# Reading doping and mesh limits from central-difference densities

At zero current, a central-difference drift-diffusion solver fixes the ratio of the electron densities at neighbouring nodes through the potential step between them. Printed densities therefore contain the potential, and with it the donor density and the depletion width. They also show where the scheme stops giving positive densities.

## The problem

Consider the n side of a silicon p⁺n junction at 300 K. The metallurgical junction is at $x=0$ and $x$ increases into the n side. The model rests on these premises:

- The donor density $N$ is uniform. The charge density is $qN$ for $0<x<W$ and zero for $x>W$, where the field also vanishes. Mobile charge is left out of the Poisson equation.
- The relative permittivity is $\varepsilon_r=$ 11.7 (300 K, compiled value, Ioffe Institute), and $\varepsilon=\varepsilon_r\varepsilon_0$.
- Electrons obey the Einstein relation with a constant diffusion coefficient $D_n$. The state is steady, without generation or recombination.
- The nodes are $x_i=ih$ with $h=$ 5 nm. The electron flux is zero at the left end of the mesh, $x=0$, and a positive density is prescribed at the right end.

The potential was not stored. The following densities, made for the exercise, are rounded to three significant figures as a solver log would print them. The last column is the largest relative rounding error $\eta_i$, half a unit of the last digit divided by $n_i$.

| Node $i$ | $x_i$ (nm) | $n_i$ (cm$^{-3}$) | $\eta_i$ (%) |
|---|---|---|---|
| 9 | 45 | 4.56 × 10¹⁰ | 0.11 |
| 10 | 50 | 6.85 × 10¹¹ | 0.073 |
| 11 | 55 | 6.34 × 10¹² | 0.079 |
| 12 | 60 | 4.15 × 10¹³ | 0.12 |
| 13 | 65 | 2.06 × 10¹⁴ | 0.24 |

Find $N$ and $W$, the sign of the density at the nodes nearer the junction, and the largest uniform spacing that keeps every density on the n side positive. Give each inferred value a worst-case rounding error.

## Step 1: from the flux to a density ratio

Let $V_T=k_BT/q$, and let $\psi$ be the electrostatic potential. The electron current density is

$$J_n=qD_n\left(\frac{dn}{dx}-\frac{n}{V_T}\frac{d\psi}{dx}\right).$$

Call the interval between nodes $i$ and $i+1$ cell $i$, and define its scaled potential step as $d_i=(\psi_{i+1}-\psi_i)/V_T$. Central differences, with the mean density in the drift term, give

$$J_{i+1/2}=\frac{qD_n}{h}\left[n_{i+1}-n_i-\frac{d_i}{2}(n_{i+1}+n_i)\right].$$

The discrete continuity equation makes this flux equal in all cells. It is zero at the left end, so it is zero in each cell:

$$n_{i+1}\left(1-\frac{d_i}{2}\right)=n_i\left(1+\frac{d_i}{2}\right),
\qquad
\frac{n_{i+1}}{n_i}=\frac{1+d_i/2}{1-d_i/2}.$$

The ratio is positive if and only if $|d_i|<2$. For $|d_i|>2$ the two densities have opposite signs. At $d_i=2$ the first equation forces $n_i=0$, and at $d_i=-2$ it forces $n_{i+1}=0$. This is the cell Péclet limit, with $|d_i|$ as the cell Péclet number.

Solving for the step inverts the relation:

$$d_i=2\,\frac{n_{i+1}-n_i}{n_{i+1}+n_i}.$$

A common factor in all densities cancels, so the value prescribed at the right end is not needed.

## Step 2: from the steps to the doping

Integrating the Poisson equation from the depletion edge, where the field vanishes, gives for $0<x<W$

$$\frac{1}{V_T}\frac{d\psi}{dx}=\frac{W-x}{L^2},\qquad L^2=\frac{\varepsilon V_T}{qN}.$$

Integration over cell $i$ then gives

$$d_i=s\left(w-i-\tfrac12\right),\qquad s=\frac{h^2}{L^2},\qquad w=\frac{W}{h}.$$

The steps lie on a straight line in $i$. Its slope gives the doping, and its zero gives the depletion edge. Since $d_i-d_{i-1}=-s$, the nodal potential also satisfies the three-point Poisson equation inside the depleted layer.

The four cells have a mean midpoint at $i+\tfrac12=11$. An unweighted least-squares line has the mean step $\bar d$ and slope parameter

$$\bar d=\frac{d_9+d_{10}+d_{11}+d_{12}}{4},\qquad
s=\frac{3d_9+d_{10}-d_{11}-3d_{12}}{10},$$

and therefore

$$w=11+\frac{\bar d}{s},\qquad W=wh,\qquad N=\frac{\varepsilon V_T s}{qh^2}.$$

## Step 3: how rounding carries through

Write $r_i=n_{i+1}/n_i$. The inversion formula is $d_i=2\tanh(\tfrac12\ln r_i)$, and its derivative is

$$\frac{\partial d_i}{\partial\ln r_i}=g_i,\qquad g_i=1-\frac{d_i^2}{4}.$$

With $e_i=\delta n_i/n_i$, the first-order error of a step is $\delta d_i=g_i(e_{i+1}-e_i)$. For $0<|d_i|<2$ the factor $g_i$ lies between zero and one, so the inversion shrinks the error of the logarithmic ratio. The shrinkage is stronger closer to the limit.

| Cell $i$ | $r_i$ | $d_i$ | $g_i$ | $g_i(\eta_i+\eta_{i+1})$ |
|---|---|---|---|---|
| 9 | 15.0 | 1.7503 | 0.234 | 4.3 × 10⁻⁴ |
| 10 | 9.26 | 1.6100 | 0.352 | 5.3 × 10⁻⁴ |
| 11 | 6.55 | 1.4699 | 0.460 | 9.2 × 10⁻⁴ |
| 12 | 4.96 | 1.3293 | 0.558 | 0.0020 |

Neighbouring steps share a density, so their errors are not independent. Suppose an inferred quantity $Q$ changes by $\delta Q=\sum_i c_i\,\delta d_i$. Collecting the terms that belong to each density gives

$$\delta Q=\sum_{j=9}^{13}\left(c_{j-1}g_{j-1}-c_jg_j\right)e_j,
\qquad
\Delta Q=\sum_{j=9}^{13}\left|c_{j-1}g_{j-1}-c_jg_j\right|\eta_j,$$

where $c_8g_8$ and $c_{13}g_{13}$ are set to zero. The second sum is the worst case to first order, reached when each rounding error has its full size and the least favourable sign.

For the slope, the coefficients are $p_i=(3,1,-1,-3)/10$ for $i=9,\dots,12$. For the depletion width, differentiating $w=11+\bar d/s$ gives

$$c_i^{(w)}=\frac1s\left(\frac14-\frac{\bar d}{s}\,p_i\right).$$

The relative error of $N$ equals that of $s$, because $T$, $h$ and $\varepsilon_r$ are taken as given. The results are:

- $s=$ 0.1403, with worst-case error 7.2 × 10⁻⁴
- $N=$ 9.38 × 10¹⁶ cm$^{-3}$, with worst-case error 4.8 × 10¹⁴ cm$^{-3}$
- $W=$ 109.9 nm, with worst-case error 0.29 nm

The largest listed electron density is 0.22 % of the inferred $N$. At the listed nodes, the electron charge left out of the Poisson equation is at most this fraction of the donor charge.

## Step 4: test the reading of the data

In the continuum, zero current gives $n\propto\exp(\psi/V_T)$, which suggests reading the potential step as $\ln r_i$. These densities came from the central-difference equation, for which

$$\ln r_i=2\,\operatorname{artanh}\frac{d_i}{2}>d_i\qquad(0<d_i<2).$$

The continuum reading therefore overstates each step. Putting $\ln r_i$ in place of $d_i$ in the slope formula would give a donor density of 2.45 × 10¹⁷ cm$^{-3}$, more than twice the value found above.

The data can decide between the two readings, because uniform doping requires a straight line. For any straight line, the combination

$$C=d_9-d_{10}-d_{11}+d_{12}$$

is zero. The central-difference steps give $|C|=$ 2.3 × 10⁻⁴, within the worst-case rounding error of 0.0034. With $\ln r_i$ in place of $d_i$, the combination is 0.21, while rounding allows 0.0074. Under the premise of uniform doping, the logarithmic reading is ruled out.

## Step 5: predict the first negative density

The fitted line extends towards the junction as

$$d_i=\bar d+s\left(11-i-\tfrac12\right).$$

The error coefficients are $c_i=\tfrac14+\tfrac52p_i$ for $d_8$ and $c_i=\tfrac14+\tfrac72p_i$ for $d_7$. This gives

- $d_8=$ 1.8907, with worst-case error 0.0015
- $d_7=$ 2.0310, with worst-case error 0.0022

Cell 8 is below the limit and cell 7 is above it, and rounding changes neither conclusion. Hence $n_8>0$ and $n_7<0$: the first negative density, coming from the right, is at $x=$ 35 nm. The steps grow further towards the junction, so each remaining cell reverses the sign again. The densities at nodes 7, 6, 5, … alternate between negative and positive.

Where does the potential step pass the limit for positive densities? The plot shows the steps $d_i$ against the cell midpoints for $h=$ 5 nm and $T=$ 300 K, with the line fitted to the four steps from the listed densities and extended towards the junction. The line reaches $d_i=2$ at $x=$ 38.6 nm, between the midpoints of cells 7 and 8, so cell 7 is the first above the limit when coming from the right.

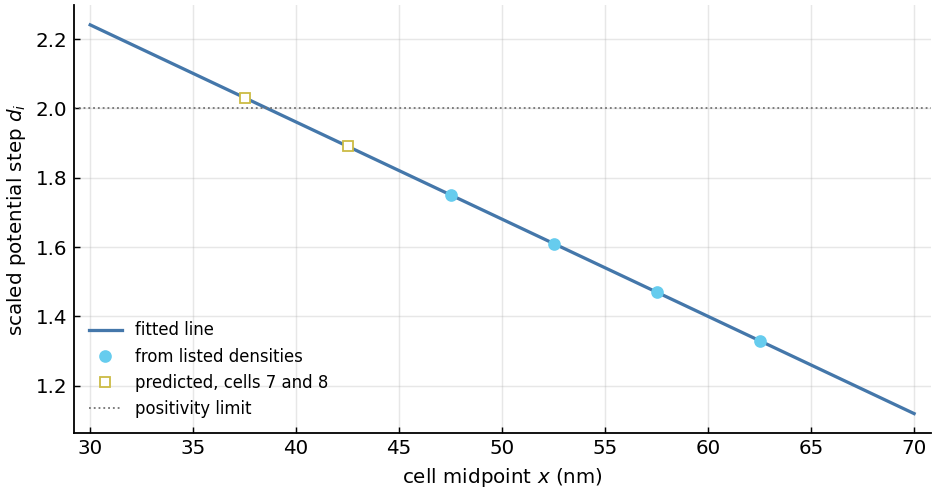

The size of $n_7$ is less certain than its sign. From $n_7/n_8=(2-d_7)/(2+d_7)$,

$$\delta\ln\left|\frac{n_7}{n_8}\right|=\frac{4}{d_7^2-4}\,\delta d_7.$$

The ratio is −0.0077, with a worst-case relative error of 7 %. The denominator vanishes at the limit, so a small error in the step becomes a larger relative error in the density.

## Step 6: find the spacing that keeps densities positive

Let a new uniform mesh have spacing $\ell$ and a node at the junction. The field magnitude does not increase with $x$, so the first cell has the largest potential step. For $\ell\le W$, positivity requires

$$\frac{\ell}{L^2}\left(W-\frac{\ell}{2}\right)<2
\quad\Longleftrightarrow\quad
\ell^2-2W\ell+4L^2>0.$$

The inferred values satisfy $W>2L$, so the roots are real. The larger root exceeds $W$, which leaves

$$\ell<\ell_{\max}=W-\sqrt{W^2-4L^2}.$$

A spacing above $W$ does not help: its first cell contains the full step $W^2/(2L^2)$, which is greater than 2.

For the error, set $Q_w=\sqrt{w^2-4/s}$, so that $\ell_{\max}/h=w-Q_w$. Differentiation gives the coefficients

$$c_i^{(\ell)}=\left(1-\frac{w}{Q_w}\right)c_i^{(w)}-\frac{2}{s^2Q_w}\,p_i.$$

The result is $\ell_{\max}=$ 3.292 nm, with worst-case error 0.008 nm. The original spacing of 5 nm exceeds this limit, in agreement with the predicted negative densities.

The first-order errors can be checked by moving the data to the edges of their rounding intervals: $n_9$ and $n_{13}$ down, $n_{10}$, $n_{11}$ and $n_{12}$ up. Repeating the full inversion raises $s$ and $d_7$ and lowers $W$ and $\ell_{\max}$. The largest relative deviation of these changes from the stated worst-case errors is 0.36 %.